Dear colleague,

The probability that a voltage pulse leaves n photons in your niobium resonator follows from Schwinger's action principle in the eight problems below.

I take one degree of freedom, with Hermitian Heisenberg operators q(t) and p(t) that act irreducibly. The spectrum of q is the real line. A dot means d/dt, and time integrals without limits run from t₁ to t₂. The Hamiltonian and the action operator are

H = p²/(2m) + U(q) − F(t)q,

W = ∫ [½(p q̇ + q̇ p) − H] dt,

where U is a polynomial and the force F(t) is a prescribed real function. Let |b,t₁⟩ and |a,t₂⟩ be eigenstates of observables at the two times, with eigenvalues b and a. The action principle is the postulate

δ⟨a,t₂|b,t₁⟩ = (i/ħ)⟨a,t₂|δW|b,t₁⟩.   (1)

I keep t₁ and t₂ fixed and take δq(t) and δp(t) to be real multiples of the unit operator. It is part of the postulate that these variations act on the amplitude through its end states: an end value δq moves the label x of an eigenstate of q to x + δq. A change of F, with the end labels held fixed, enters through the explicit dependence of W on F.

Problem 1. Find the equations of motion and the generator of the changes of the end states.

Solution. At fixed F, write the infinitesimal unitary changes of the two bases as

δ⟨a,t₂| = (i/ħ)⟨a,t₂|G(t₂),   δ|b,t₁⟩ = −(i/ħ)G(t₁)|b,t₁⟩,   (2)

with a Hermitian generator G. Both bases are complete, so (1) requires δW = G(t₂) − G(t₁).

Now vary W directly. The variations commute with every operator, so δU = (dU/dq)δq, and the kinematic term changes by q̇ δp + p d(δq)/dt. An integration by parts gives

δW = p(t₂)δq(t₂) − p(t₁)δq(t₁) + ∫ [δp (q̇ − p/m) − δq (ṗ + dU/dq − F)] dt.

Variations that vanish near both ends leave the end states unchanged, so for them the integral is zero. Since δq and δp are independent and arbitrary in between, we obtain the operator equations

q̇ = p/m,   ṗ = −dU/dq + F.   (3)

The boundary terms remain, and they identify

G = p δq.   (4)

An additive number in G would change the phases of both bases alike, and I set it to zero.

Problem 2. Deduce the commutator of q and p.

Solution. Choose for the final state an eigenstate ⟨x,t| of q(t), and let ψ(x) = ⟨x,t|ψ⟩ be a smooth wave function. Moving the label changes ψ by δq dψ/dx. By (2) and (4) the same change is (i/ħ)δq ⟨x,t|p|ψ⟩. Hence p acts as −iħ d/dx, while q acts as multiplication by x. Therefore

⟨x,t|(qp − pq)|ψ⟩ = −iħx dψ/dx + iħ d(xψ)/dx = iħψ(x).

The final time was arbitrary, so at each time

[q(t), p(t)] = iħ.   (5)

Problem 3. Solve the equations of motion for U = ½mω²q², with ω > 0 and a force that vanishes at t₁ and t₂.

Solution. Define

A(t) = exp(iωt)(mωq + ip)/√(2mħω),   f(t) = F(t)/√(2mħω).

Equation (5) gives [A, A†] = 1, and the definition inverts to

q = √(ħ/(2mω)) [A exp(−iωt) + A† exp(iωt)].   (6)

At the two ends H = ħω(A†A + ½). The ground state obeys A(t)|0,t⟩ = 0, and irreducibility makes it unique up to a phase. The normalised state with n quanta is |n,t⟩ = A†(t)ⁿ|0,t⟩/√(n!).

When you differentiate A and use (3), the terms in q and p cancel, leaving dA/dt = i f(t) exp(iωt). Integrate this forward from t₁, and its adjoint backward from t₂:

A(t) = A(t₁) + i ∫[t₁ to t] f(s) exp(iωs) ds,

A†(t) = A†(t₂) + i ∫[t to t₂] f(s) exp(−iωs) ds.   (7)

The whole pulse thus shifts the operator by a number:

A(t₂) = A(t₁) + γ,   γ = i ∫ f(t) exp(iωt) dt.   (8)

Problem 4. By varying the force, find the amplitude Z = ⟨0,t₂|0,t₁⟩ for the oscillator to be in its ground state after the pulse, and find |Z|².

Solution. A change δF gives δW = ∫ δF(t) q(t) dt. Inserting this and (6) into (1), we have

δZ = i ∫ δf(t) ⟨0,t₂|[A(t) exp(−iωt) + A†(t) exp(iωt)]|0,t₁⟩ dt.

Substitute (7). The operator terms drop out, because A(t₁)|0,t₁⟩ = 0 and ⟨0,t₂|A†(t₂) = 0. The term in A supplies the times s < t with the factor exp(−iω(t − s)). The term in A† supplies the times s > t with the factor exp(−iω(s − t)). Each carries a further factor i, so together they give

δZ = −Z ∫∫ δf(t) exp(−iω|t − s|) f(s) dt ds.

To integrate this, replace f by λf and raise λ from 0 to 1. Then dZ/dλ = −λZ ∫∫ f(t) exp(−iω|t − s|) f(s) dt ds. At λ = 0, equation (8) shows that the two ground states coincide up to a phase, which I choose so that Z = 1 there. The result is

Z = exp[−½ ∫∫ f(t) exp(−iω|t − s|) f(s) dt ds].   (9)

In |Z|² the exponent is twice the real part of this one. The real part of the kernel is cos ω(t − s), which needs no modulus sign and equals cos ωt cos ωs + sin ωt sin ωs. The double integral therefore becomes

[∫ f(t) cos ωt dt]² + [∫ f(t) sin ωt dt]² = |γ|².

Writing n̄ for |γ|² and restoring F, we arrive at

|Z|² = exp(−n̄),   n̄ = |∫ F(t) exp(iωt) dt|²/(2mħω).   (10)

Problem 5. Find the probability Pₙ of ending with n quanta after starting in the ground state. How large can P₁ be made?

Solution. By (8), the initial ground state is an eigenstate of A(t₂) with eigenvalue γ. Hence

⟨n,t₂|0,t₁⟩ = ⟨0,t₂|A(t₂)ⁿ|0,t₁⟩/√(n!) = γⁿZ/√(n!),

and the squared modulus is the Poisson distribution

Pₙ = exp(−n̄) n̄ⁿ/n!.   (11)

The exponential series gives ΣPₙ = 1, which confirms (10) by normalisation. It also gives ΣnPₙ = n̄ and Σn(n − 1)Pₙ = n̄², so the mean and the variance both equal n̄. The mean energy delivered is

n̄ħω = |∫ F(t) exp(iωt) dt|²/(2m),

in which ħ has cancelled.

The derivative of P₁ = n̄ exp(−n̄) with respect to n̄ is (1 − n̄) exp(−n̄). The maximum is therefore at n̄ = 1, where P₁ = 0.368. Under our premises, no choice of pulse shape gives you a single quantum with a higher probability.

Problem 6. Translate the result into the variables of your resonator.

Solution. I model the resonator as one lossless mode that starts in its ground state. An inductance L and a capacitance C₀ connect a node to ground. A coupling capacitance C₁ connects that node to an ideal classical voltage source V(t), with V and dV/dt zero at both end times. Let Φ be the node flux, so that dΦ/dt is the node voltage. The Lagrangian is the capacitive energy minus the inductive energy:

½C₀(dΦ/dt)² + ½C₁(dΦ/dt − V)² − Φ²/(2L).

With C = C₀ + C₁, this can be rearranged as

½C(dΦ/dt)² − Φ²/(2L) + C₁Φ dV/dt − d(C₁VΦ)/dt + ½C₁V².

The total derivative adds nothing to the action, because V vanishes at the ends. The last term is a number, so by (1) it contributes a phase common to all amplitudes. The first three terms describe our forced oscillator, with

q = Φ,   p = C dΦ/dt,   m = C,   ω = 1/√(LC),   F = C₁ dV/dt.

The force is now a current, and the quanta are the photons of the mode. Define Ṽ = ∫ V(t) exp(iωt) dt. Integration by parts gives ∫ F(t) exp(iωt) dt = −iωC₁Ṽ, and (10) becomes

n̄ = C₁²ω|Ṽ|²/(2ħC).   (12)

Problem 7. For the model resonator take the assumed values ω/(2π) = 5 GHz, C = 400 fF and C₁ = 1 fF, which correspond to L = 2.53 nH. Apply the pulse

V(t) = V₀ exp(−t²/(2τ²)) cos Ωt,

with V₀ = 5 μV and τ = 10 ns. Find the photon distribution on resonance, Ω = ω, and with the carrier frequency Ω/(2π) raised by 20 MHz.

Solution. Let t₁ → −∞ and t₂ → +∞, where the pulse and its derivative vanish. Split the cosine into two exponentials and use the Gaussian integral

∫ exp(−t²/(2τ²)) exp(iνt) dt = √(2π) τ exp(−ν²τ²/2)

at ν = ω − Ω and ν = ω + Ω. This gives

Ṽ = √(π/2) V₀τS,   S = exp(−(ω − Ω)²τ²/2) + exp(−(ω + Ω)²τ²/2).

Equation (12) then reads

n̄ = πC₁²ωV₀²τ²S²/(4ħC).   (13)

On resonance n̄ = 1.46, and with the detuned carrier n̄ = 0.301. These values belong to the model, and no material constant of niobium enters them. From (11):

n = 0: P₀ = 0.232 on resonance, 0.740 detuned
n = 1: P₁ = 0.339 on resonance, 0.223 detuned
n = 2: P₂ = 0.248 on resonance, 0.0336 detuned
n = 3: P₃ = 0.121 on resonance, 0.00338 detuned

Since −ln P₀ = n̄ is proportional to V₀², a plot of −ln P₀ against V₀² is a straight line through the origin. On resonance it reaches n̄ = 1, the setting that maximises P₁, at V₀ = 4.13 μV.

Inserting (13) into (11) gives the probabilities P₀ to P₃ as functions of V₀, which I plot on resonance with τ = 10 ns and the same circuit values. As the amplitude grows, P₀ falls steadily, while P₁, P₂ and P₃ peak in turn, each lower than the one before. At n̄ = 1, where P₁ reaches its bound of 1/e = 0.368, it crosses P₀, so even this best setting leaves your resonator empty as often as it leaves one photon.

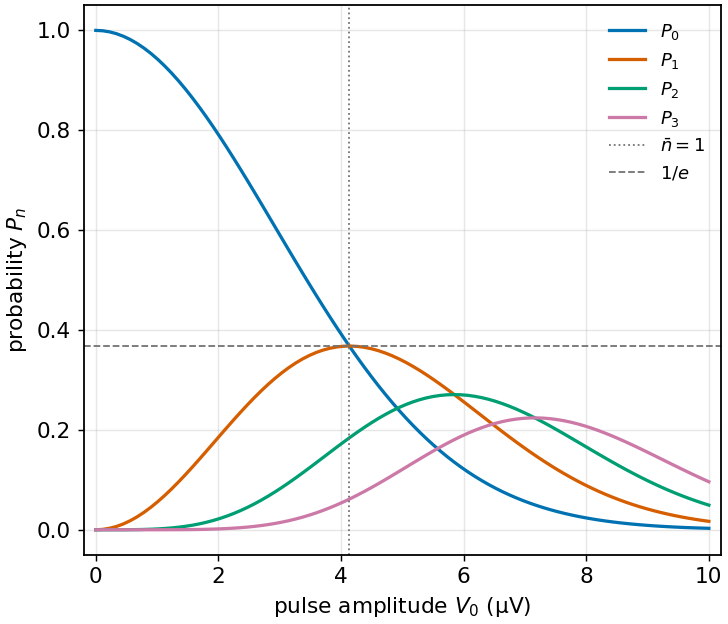

Problem 8. Follow the resonant pulse by a copy of itself, carrier included, delayed by a time D. What is the probability of finding the resonator empty afterwards?

Solution. The drive is V(t) + V(t − D). Shifting the integration variable in the second term multiplies Ṽ by 1 + exp(iωD), whose squared modulus is 4cos²(ωD/2). With n̄ the single-pulse value, (12) and (10) give

P₀ = exp[−4n̄ cos²(ωD/2)].   (14)

A delay D = 100 ns is a whole number of periods. The two shifts of A then add, the mean photon number is 5.85, and P₀ = 0.00288. Lengthen the delay by half a period, 0.10 ns, and the two shifts cancel. Your second pulse then returns the model resonator to its ground state with P₀ = 1, although the first pulse by itself would have left it excited with probability 0.768.

With best regards